\section*{The volume over which acid blur averages}

Photons absorbed in a chemically amplified resist leave acids at discrete points, and diffusion spreads each of them. The problems below find how much noise is left in the blurred concentration, and over what distance that noise is correlated. At each line marked \emph{Predict}, stop and commit to an answer before reading on.

\paragraph{Model and conventions.} Acids start as points of uniform mean density $n$. The numbers in disjoint volumes are independent and Poisson distributed. Each acid then undergoes a random displacement $\mathbf u$ with probability density
\begin{equation}
G(\mathbf u)=\frac{1}{(2\pi s^2)^{3/2}}\exp\left(-\frac{u^2}{2s^2}\right),
\label{kernel}
\end{equation}
where $s$ is the standard deviation along each Cartesian axis. The blurred concentration is the sum of these densities over all starting points $\mathbf r_i$,
\begin{equation}
c(\mathbf r)=\sum_i G(\mathbf r-\mathbf r_i).
\label{field}
\end{equation}
It is the expected acid concentration after diffusion for one fixed set of starting points. Angle brackets average over the starting points. Relative variance means variance divided by the squared mean, and autocorrelation means covariance divided by variance. Until Problem 5 the resist fills all space.

\subsection*{Problem 1: Counting acids in a box}

A box of volume $V$ with sharp walls holds $N$ starting points. Find the relative variance of $N$.

\paragraph{Solution.} The mean is $\mu=nV$, and the Poisson law gives the probability $e^{-\mu}\mu^N/N!$. The factor $N(N-1)$ cancels the first two factors of $N!$, so
\begin{equation}
\langle N(N-1)\rangle=\mu^2\sum_{N=2}^{\infty}\frac{e^{-\mu}\mu^{N-2}}{(N-2)!}=\mu^2 .
\end{equation}
Hence $\langle N^2\rangle-\mu^2=\mu$: the variance equals the mean. The relative variance is
\begin{equation}
\frac{\langle N^2\rangle-\mu^2}{\mu^2}=\frac{1}{nV}.
\label{box}
\end{equation}

\emph{Predict:} a Gaussian blur has no walls. Which property of $G$ will take over the role of $1/V$?

\subsection*{Problem 2: From counts to a blurred field}

Find the mean of $c$ and the covariance $C(\mathbf r)$ between its values at two points separated by $\mathbf r$.

\paragraph{Solution.} Divide space into small cells of volume $v$ at positions $\mathbf r_j$, holding $N_j$ acids each. Then
\begin{equation}
c(\mathbf r_0)=\sum_j G(\mathbf r_0-\mathbf r_j)\,N_j ,
\end{equation}
which becomes Eq.~(\ref{field}) as $v\to0$. Each cell has mean $nv$, so the sum of the means turns into an integral:
\begin{equation}
\langle c\rangle=n\int G(\mathbf u)\,d^3u=n .
\end{equation}
The blur redistributes acid and leaves the mean concentration unchanged.

\emph{Predict:} the covariance of $c(\mathbf r_0)$ and $c(\mathbf r_0+\mathbf r)$ is a double sum over cells. Which terms survive?

Different cells are independent, so their covariance vanishes. The terms in which both sums refer to the same cell remain, and by Problem 1 each carries the variance $nv$. With $\mathbf u=\mathbf r_0-\mathbf r_j$ and $v\to0$,
\begin{equation}
C(\mathbf r)=n\int G(\mathbf u)\,G(\mathbf u+\mathbf r)\,d^3u .
\label{overlap}
\end{equation}
Two points fluctuate together because the same acid contributes to both. At $\mathbf r=0$ the integral is that of $G^2$, which answers the question at the end of Problem 1: the relative variance is $\int G^2\,d^3u$ divided by $n$.

\subsection*{Problem 3: The overlap of two Gaussians}

Evaluate Eq.~(\ref{overlap}) for the kernel in Eq.~(\ref{kernel}).

\emph{Predict:} will the covariance, as a function of separation, be a Gaussian with standard deviation $s$, $\sqrt2\,s$ or $2s$ along each axis?

\paragraph{Solution.} Complete the square in the sum of the two exponents:
\begin{equation}
u^2+|\mathbf u+\mathbf r|^2=2\left|\mathbf u+\frac{\mathbf r}{2}\right|^2+\frac{r^2}{2}.
\end{equation}
Division by $2s^2$ separates a factor that does not depend on $\mathbf u$. With $\mathbf w=\mathbf u+\mathbf r/2$,
\begin{equation}
C(\mathbf r)=\frac{n}{(2\pi s^2)^3}\exp\left(-\frac{r^2}{4s^2}\right)\int \exp\left(-\frac{w^2}{s^2}\right)d^3w .
\end{equation}
The remaining integral is a product of three one-dimensional Gaussian integrals, each equal to $\sqrt{\pi}\,s$. Since $(\pi s^2)^{3/2}/(2\pi s^2)^3=(4\pi s^2)^{-3/2}$,
\begin{equation}
C(\mathbf r)=\frac{n}{(4\pi s^2)^{3/2}}\exp\left(-\frac{r^2}{4s^2}\right).
\label{cov}
\end{equation}
Comparison with $\exp[-r^2/(2\sigma^2)]$ gives $\sigma=\sqrt2\,s$. The separation of two independently displaced acids that start together has the same width, because the variances of their displacements add.

\subsection*{Problem 4: Reading off the averaging volume}

Find the relative variance and the autocorrelation of $c$. Which sharp-walled box has the same relative variance in its count?

\paragraph{Solution.} Set $\mathbf r=0$ in Eq.~(\ref{cov}) and divide by $\langle c\rangle^2=n^2$:
\begin{equation}
\frac{C(0)}{n^2}=\frac{1}{nV_{\rm eff}},\qquad V_{\rm eff}=(4\pi s^2)^{3/2}.
\label{veff}
\end{equation}
By Eq.~(\ref{box}), a box of volume $V_{\rm eff}$ has this relative variance. As a cube it has the edge $\sqrt{4\pi}\,s$. Division of Eq.~(\ref{cov}) by $C(0)$ gives the autocorrelation
\begin{equation}
\rho(r)=\exp\left(-\frac{r^2}{4s^2}\right),
\label{rho}
\end{equation}
which falls to $1/e$ at $r=2s$.

Taking $s^3$ as the averaging volume would make the relative variance too large by the factor $(4\pi)^{3/2}$, which is 44.5.

\emph{Predict:} a larger $s$ lowers the local variance. Does it also lower the covariance integrated over all separations?

The autocorrelation integrates to
\begin{equation}
\int\rho(r)\,d^3r=(4\pi s^2)^{3/2}=V_{\rm eff},
\end{equation}
so the integrated covariance is $C(0)V_{\rm eff}=n$, whatever the value of $s$. Blur lowers the local variance and lengthens the correlation in such a way that this integral stays fixed.

\subsection*{Problem 5: How deep is deep enough?}

Let the resist now fill the half-space $z>0$ below a flat surface that acid cannot cross. The starting points have the same density $n$ throughout the resist. Find the relative variance at depth $z$.

\emph{Predict:} by what factor does the variance at the surface differ from that far below it?

\paragraph{Solution.} Let $g$ be the one-dimensional Gaussian density of standard deviation $s$. Reflection at the surface adds a mirror image of each acid, so the depth factor of the kernel for an acid starting at $z'$ is
\begin{equation}
k(z,z')=g(z-z')+g(z+z'),\qquad z'>0 .
\end{equation}
The second term continues the first to negative $z'$. The integral of $k$ over $z'>0$ is therefore that of $g$ over the whole line, which is 1, and the mean concentration remains $n$ at every depth.

The variance requires the integral of $k^2$. The two squared terms together give
\begin{equation}
\int_{-\infty}^{\infty}g(z-z')^2\,dz'=\frac{1}{2\sqrt\pi\,s}.
\end{equation}
For the cross term, use $(z-z')^2+(z+z')^2=2z^2+2z'^2$:
\begin{equation}
2\int_0^\infty g(z-z')\,g(z+z')\,dz'
=\frac{e^{-z^2/s^2}}{\pi s^2}\int_0^\infty e^{-z'^2/s^2}dz'
=\frac{e^{-z^2/s^2}}{2\sqrt\pi\,s}.
\end{equation}
The two lateral directions contribute $1/(2\sqrt\pi\,s)$ each, as they do in unbounded resist. The product of the three factors gives
\begin{equation}
\frac{\langle c^2\rangle-n^2}{n^2}=\frac{1+e^{-z^2/s^2}}{n\,(4\pi s^2)^{3/2}} .
\label{surface}
\end{equation}
At the surface the variance is doubled, so the averaging volume is halved. There $k(0,z')=2g(z')$: acids start on one side of the surface point only, and each counts with twice the weight it would have in unbounded resist. The relative excess over the bulk variance drops to a chosen value $\varepsilon$ at the depth
\begin{equation}
z_\varepsilon=s\sqrt{\ln(1/\varepsilon)} .
\label{depth}
\end{equation}

\subsection*{Problem 6: A thick KrF resist}

A model KrF resist has a blur of $s=$ 25 nm. Its acid density is assumed to be $n=$ 0.02 nm$^{-3}$, uniform throughout the film. The film is thick in the sense of Problem 5: its lower surface is taken to be infinitely far away.

(a) Below what depth does the bulk variance hold to within 1 percent?

(b) Find the averaging volume and the relative standard deviation of the acid concentration in the bulk.

(c) Two bulk points lie 40 nm apart. Find their correlation and the standard deviation of their concentration difference relative to $n$.

(d) What blur would halve the relative standard deviation at the same acid density?

\paragraph{Solution.} (a) Equation~(\ref{depth}) gives a depth of 53.6 nm. Equations~(\ref{veff}) and (\ref{rho}) are used below this depth.

(b) The averaging volume is $V_{\rm eff}=$ 6.96 × 10⁵ nm$^3$, equal to a cube with an edge of 88.6 nm. On average it contains $nV_{\rm eff}=$ 1.39 × 10⁴ acids. The relative standard deviation is therefore
\begin{equation}
\frac{\sqrt{C(0)}}{n}=\frac{1}{\sqrt{nV_{\rm eff}}},
\end{equation}
which is 0.848 percent. At the surface, Eq.~(\ref{surface}) raises it by the factor $\sqrt2$ to 1.20 percent.

\emph{Predict:} for part (c), would independent fluctuations at the two points make their difference more or less noisy than the correlated ones do?

(c) Equation~(\ref{rho}) gives a correlation of $\rho=$ 0.527. The variance of a difference is the sum of the two variances minus twice the covariance, so
\begin{equation}
\frac{\sqrt{\langle[c(\mathbf r_0+\mathbf r)-c(\mathbf r_0)]^2\rangle}}{n}
=\sqrt{\frac{2\,(1-\rho)}{nV_{\rm eff}}} .
\end{equation}
This is 0.824 percent. Independent fluctuations, with $\rho=0$, would give 1.20 percent. The shared acids cancel part of the noise in the difference.

(d) The relative standard deviation varies as $V_{\rm eff}^{-1/2}$, and hence as $s^{-3/2}$. Halving it requires $s$ to grow by the factor $2^{2/3}$, to 39.7 nm. The distance at which the autocorrelation falls to $1/e$ grows by the same factor, from 50 nm to 79.4 nm.

How does the larger blur change the noise shared by two bulk points? The plot shows the covariance $C(r)/n^2$ against their separation for $s=$ 25 nm and $s=$ 39.7 nm, both at $n=$ 0.0200 nm$^{-3}$. The larger blur cuts the variance at $r=0$ to a quarter, but its covariance falls off more slowly and is the greater of the two beyond 75.8 nm.

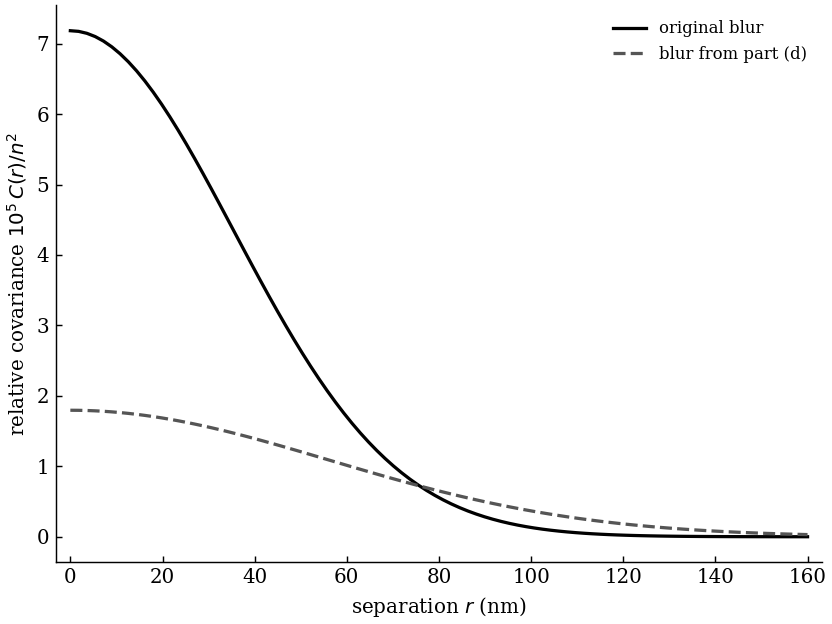

These values belong to the model with the assumed acid density. At fixed $s$, each relative standard deviation scales as $n^{-1/2}$, while the averaging volume, the correlation and the depth in part (a) do not depend on $n$.